## Mushroom volume and bridging limit of overplated bumps

Metal plated through a round resist opening of radius $a$ fills the opening and then spreads over the resist as a mushroom cap. The problems below derive the cap's shape, its volume, its growth in time and the moment at which neighbouring caps touch.

**Premises and conventions.** The resist surface is the plane $z=0$, and $r$ is the distance from the axis of the opening. Overplating starts when the deposit is flat and flush with the resist, so that its surface is the disc $r\le a$, $z=0$. The growth $s$ is the distance by which the surface has since advanced along its normal, equal at all points of one cap. At the rim, where the starting surface has no single normal, metal advances by the same distance $s$ in every direction between vertical and radially outward. The resist neither dissolves nor deforms, and metal deposits on metal alone. The overplated volume $V$ is the metal above $z=0$; the stem inside the opening is counted separately. The ratio $\sigma=s/a$ is the scaled growth.

### Problem 1: The shape of the cap

Find the region that the cap occupies after growth $s$, and its radius $R(z)$ at height $z$. Show that its surface advances at equal normal speed everywhere.

**Solution.** By the premises, the cap consists of all points with $z\ge 0$ whose distance $d$ from the starting disc is at most $s$. The straight path from the disc to such a point stays in $z\ge0$, so the resist does not obstruct it.

For $r\le a$ the nearest point of the disc lies vertically below. For $r>a$ it is the rim point at the same azimuth. Hence

$$
d(r,z)=\begin{cases} z, & r\le a,\\[2pt] \sqrt{(r-a)^2+z^2}, & r>a.\end{cases}
$$

The surface of the cap is the level surface $d=s$. Its normal is along $\nabla d$. Over the disc, $|\nabla d|=1$ at once. Outside it,

$$
|\nabla d|^2=\frac{(r-a)^2}{d^2}+\frac{z^2}{d^2}=1 .
$$

A step $\delta s$ along the normal therefore raises $d$ by $\delta s$ at every point, which is uniform normal growth.

The surface is a flat top of radius $a$ at height $s$, joined to a shoulder whose section is a quarter circle of radius $s$ centred on the rim. Solving $(r-a)^2+z^2=s^2$ for the outer radius gives

$$
R(z)=a+\sqrt{s^2-z^2},\qquad 0\le z\le s .
$$

At the resist surface $R(0)=a+s$: the cap overhangs the opening by as much as it rises above it.

### Problem 2: The overplated volume

Calculate $V(s)$ from horizontal slices, and confirm the result by a theorem on solids of revolution.

**Solution.** A slice at height $z$ is a disc of area $\pi R(z)^2$. Thus

$$
V=\pi\int_0^s\left[a^2+2a\sqrt{s^2-z^2}+(s^2-z^2)\right]dz .
$$

The first term gives $a^2s$. The integral of the square root is the area of a quarter disc, $\pi s^2/4$. The last term gives $s^3-s^3/3=2s^3/3$. Together,

$$
\boxed{V(s)=\pi a^2 s+\frac{\pi^2 a s^2}{2}+\frac{2\pi s^3}{3}}
$$

For the confirmation, split the cap into a cylinder of volume $\pi a^2s$ and a shoulder. The shoulder is swept out by a quarter disc of area $\pi s^2/4$, whose centroid lies at $r=a+4s/(3\pi)$. Pappus's theorem states that the volume is the area times the path length of the centroid, for a plane figure that does not cross the axis:

$$
V_{\text{shoulder}}=\frac{\pi s^2}{4}\,2\pi\left(a+\frac{4s}{3\pi}\right)=\frac{\pi^2as^2}{2}+\frac{2\pi s^3}{3}.
$$

This reproduces the second and third terms. The second term is the part of the shoulder proportional to the length of the rim. The third is the volume of a hemisphere of radius $s$, to which the whole cap reduces as $a\to0$.

In scaled form,

$$
V=\pi a^2s\,f(\sigma),\qquad f(\sigma)=1+\frac{\pi\sigma}{2}+\frac{2\sigma^2}{3}.
$$

The factor $f$ is the ratio of the cap to a straight pillar of the same height above the resist.

### Problem 3: Growing area and the spread of volumes

Find the area $A(s)$ exposed to the bath. Then show that a small relative change of $s$ changes $V$ by a larger relative amount, but by less than three times as much.

**Solution.** The flat top contributes $\pi a^2$. On the shoulder let $\theta$ be the angle from the vertical, so that $r=a+s\sin\theta$ and the arc element is $s\,d\theta$. Then

$$
A=\pi a^2+\int_0^{\pi/2}2\pi(a+s\sin\theta)\,s\,d\theta
=\pi a^2+\pi^2as+2\pi s^2 .
$$

This equals $dV/ds$, as it must: a normal advance $ds$ adds a layer of volume $A\,ds$ to first order.

The relative sensitivity of the volume is

$$
\frac{d\ln V}{d\ln s}=\frac{sA}{V}.
$$

Two differences bound it:

$$
sA-V=\frac{\pi^2as^2}{2}+\frac{4\pi s^3}{3}>0,\qquad
V-\frac{sA}{3}=\frac{2\pi a^2s}{3}+\frac{\pi^2as^2}{6}>0 .
$$

Hence $d\ln V/d\ln s$ lies strictly between one and three for $a,s>0$. A spread of growth among bumps becomes a wider relative spread of overplated volume.

### Problem 4: Growth in time

Copper is deposited from $\mathrm{Cu^{2+}}$ with two electrons per atom, and all the current deposits copper. The current density is uniform over each cap. At the start of overplating it has the magnitude $j_0$. Find $s(t)$ when the current density is held constant, and the time needed to reach $s$ when the current of the bump is held constant instead. Time $t$ counts from the start of overplating.

**Solution.** Let $V_m$ be the molar volume of the deposit and $F$ the Faraday constant. Charge $2F$ deposits the volume $V_m$, so a current density of magnitude $j$ moves the surface at

$$
\frac{ds}{dt}=\frac{jV_m}{2F},\qquad v_0=\frac{j_0V_m}{2F},
$$

where $v_0$ is the initial speed.

*Constant current density.* The speed stays at $v_0$, and $s=v_0t$. The current must follow the area, so it rises by the factor

$$
\frac{A}{\pi a^2}=1+\pi\sigma+2\sigma^2 .
$$

*Constant current.* The current is $I=\pi a^2j_0$, and the density falls as $j=I/A$. The speed becomes

$$
\frac{ds}{dt}=\frac{v_0}{1+\pi\sigma+2\sigma^2}.
$$

Separating variables and integrating from $0$ to $s$ gives

$$
t=\frac{1}{v_0}\int_0^s\left(1+\frac{\pi s'}{a}+\frac{2s'^2}{a^2}\right)ds'
=\frac{s}{v_0}\,f(\sigma).
$$

The same result follows from volume balance, $V(s)=\pi a^2v_0t$. At constant current the cap thus needs $f(\sigma)$ times as long to reach a given height as a pillar that continues straight upward.

How far does the cap fall behind when the current, rather than the current density, is held constant? The scaled growth $\sigma$ is plotted for both cases against the scaled time $v_0t/a$, so that the curves hold for any opening radius and initial current density. They start with the same slope, but at constant current the growth slows as the area rises, and at $v_0t/a=1$ it has reached only $\sigma=$ 0.51, against 1 at constant current density.

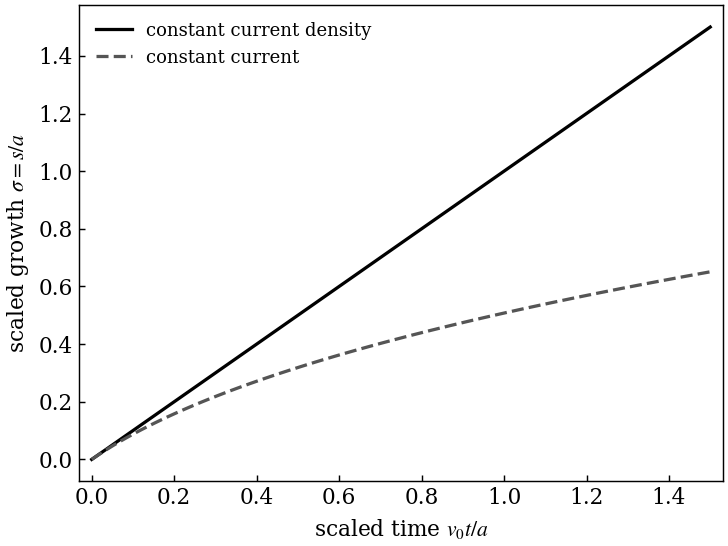

### Problem 5: When neighbouring caps touch

Two openings in the same resist have an edge gap $g>0$, the shortest distance between their rims. Their caps have grown by $s_1$ and $s_2$. Find the remaining distance between the caps, the condition for contact and the place of contact.

**Solution.** Let $\mathbf x_1$ and $\mathbf x_2$ be any points of the two caps. By Problem 1 there are points $\mathbf y_1$ and $\mathbf y_2$ of the two starting discs with $|\mathbf x_i-\mathbf y_i|\le s_i$. Two points on different discs are at least $g$ apart. The triangle inequality gives

$$
g\le|\mathbf y_1-\mathbf y_2|\le s_1+|\mathbf x_1-\mathbf x_2|+s_2 ,
$$

and therefore $|\mathbf x_1-\mathbf x_2|\ge g-s_1-s_2$.

While $s_1+s_2<g$, this bound is reached on the line between the centres, where the caps have advanced from the two rims by $s_1$ and $s_2$ along the resist. The remaining distance is

$$
w=g-s_1-s_2 .
$$

Contact occurs when $w=0$, that is, when $s_1+s_2=g$. A common point then requires equality throughout the triangle inequality. So $\mathbf y_1$ and $\mathbf y_2$ are the two nearest rim points, and the common point lies on the segment between them. The caps meet on the resist surface.

For equal growth,

$$
\boxed{s_{\text{touch}}=\frac g2}
$$

The radii of the openings do not enter this condition once $g$ is fixed.

### Problem 6: The largest volume at a given pitch

Equal openings have the centre-to-centre distance $p$ between nearest neighbours. Express the overplated volume per bump at contact, and find how it changes with $a$ when $p$ is fixed.

**Solution.** The edge gap is $g=p-2a$. Setting $s=g/2$ in the volume gives

$$
V_{\text{touch}}=\frac{\pi a^2g}{2}+\frac{\pi^2ag^2}{8}+\frac{\pi g^3}{12}.
$$

For the change with $a$, write $b=p/2$, so that $s=b-a$ and $0<a<b$. Then

$$
V_{\text{touch}}=\pi\left[a^2(b-a)+\frac{\pi}{2}a(b-a)^2+\frac23(b-a)^3\right].
$$

Differentiation at fixed $b$ and collection of powers yield

$$
\frac{dV_{\text{touch}}}{da}=\pi\left[\left(\frac{\pi}{2}-2\right)b^2+(6-2\pi)\,ab+\left(\frac{3\pi}{2}-5\right)a^2\right].
$$

All three coefficients are negative. At fixed pitch, a wider opening lowers the overplated volume available before contact. It also lowers the available height above the resist, $b-a$.

### Problem 7: Copper bumps on openings of 25 micrometre radius

Copper mushroom bumps are plated through openings of radius $a=$ 25 µm at a pitch $p=$ 80 µm, in resist of thickness 40 µm. The initial current density is 20 mA/cm², and the current of each nominal bump is held constant throughout. The deposit is a model copper with an assumed molar volume of 7 cm³/mol; the times below are those of this model. During filling, the deposit rises as a flat surface from the bottom of the opening.

(a) Find the growth, volume and time at which equal caps touch.

(b) The growth of individual bumps differs from the nominal value $\bar s$ by up to a fraction $\delta=$ 0.1 either way. A distance of at least $w_{\min}=$ 10 µm must remain between any two caps. Find the largest permitted $\bar s$, the resulting dimensions and the plating time.

**Solution.** (a) The edge gap is $g=p-2a=$ 30 µm. Equal caps touch at

$$
s_{\text{touch}}=\frac g2=15\ \text{µm},\qquad \sigma=0.600.
$$

The overplated volume at this moment is 6.43 × 10⁴ µm³ per bump. It is $f=$ 2.18 times the volume of a straight pillar with the same height above the resist.

The initial speed is $v_0=j_0V_m/(2F)=$ 0.435 µm per minute. A straight pillar would gain the height $g/2$ in 34.5 minutes. By Problem 4 the caps touch after 75.2 minutes of overplating at constant current. If the current density were held at $j_0$ instead, they would touch after the shorter of these times, and the current would have risen by the factor 3.60.

(b) The closest approach occurs between two neighbours that have both grown by $(1+\delta)\bar s$. Problem 5 then requires

$$
g-2(1+\delta)\bar s\ge w_{\min}
\quad\Longrightarrow\quad
\bar s\le\frac{g-w_{\min}}{2(1+\delta)}=9.09\ \text{µm}.
$$

At this limit the volume formula gives the following bumps.

| Bump | Growth $s$ (µm) | Cap diameter $2(a+s)$ (µm) | Overplated volume (µm³) |
|---|---:|---:|---:|
| smallest | 8.18 | 66.4 | 2.55 × 10⁴ |
| nominal | 9.09 | 68.2 | 2.96 × 10⁴ |
| largest | 10 | 70 | 3.41 × 10⁴ |

The largest bump holds 15.0 % more overplated copper than the nominal one, although its growth is larger by 10 %. This is the amplification derived in Problem 3.

The nominal bump stands 49.1 µm tall, measured from the bottom of the opening. Filling the opening takes 91.9 minutes, and overplating to $\bar s$ takes $\bar s f(\bar s/a)/v_0=$ 34.7 minutes. Plating therefore stops after 127 minutes in total. At that time the required distance remains between the largest neighbours, and no caps have bridged.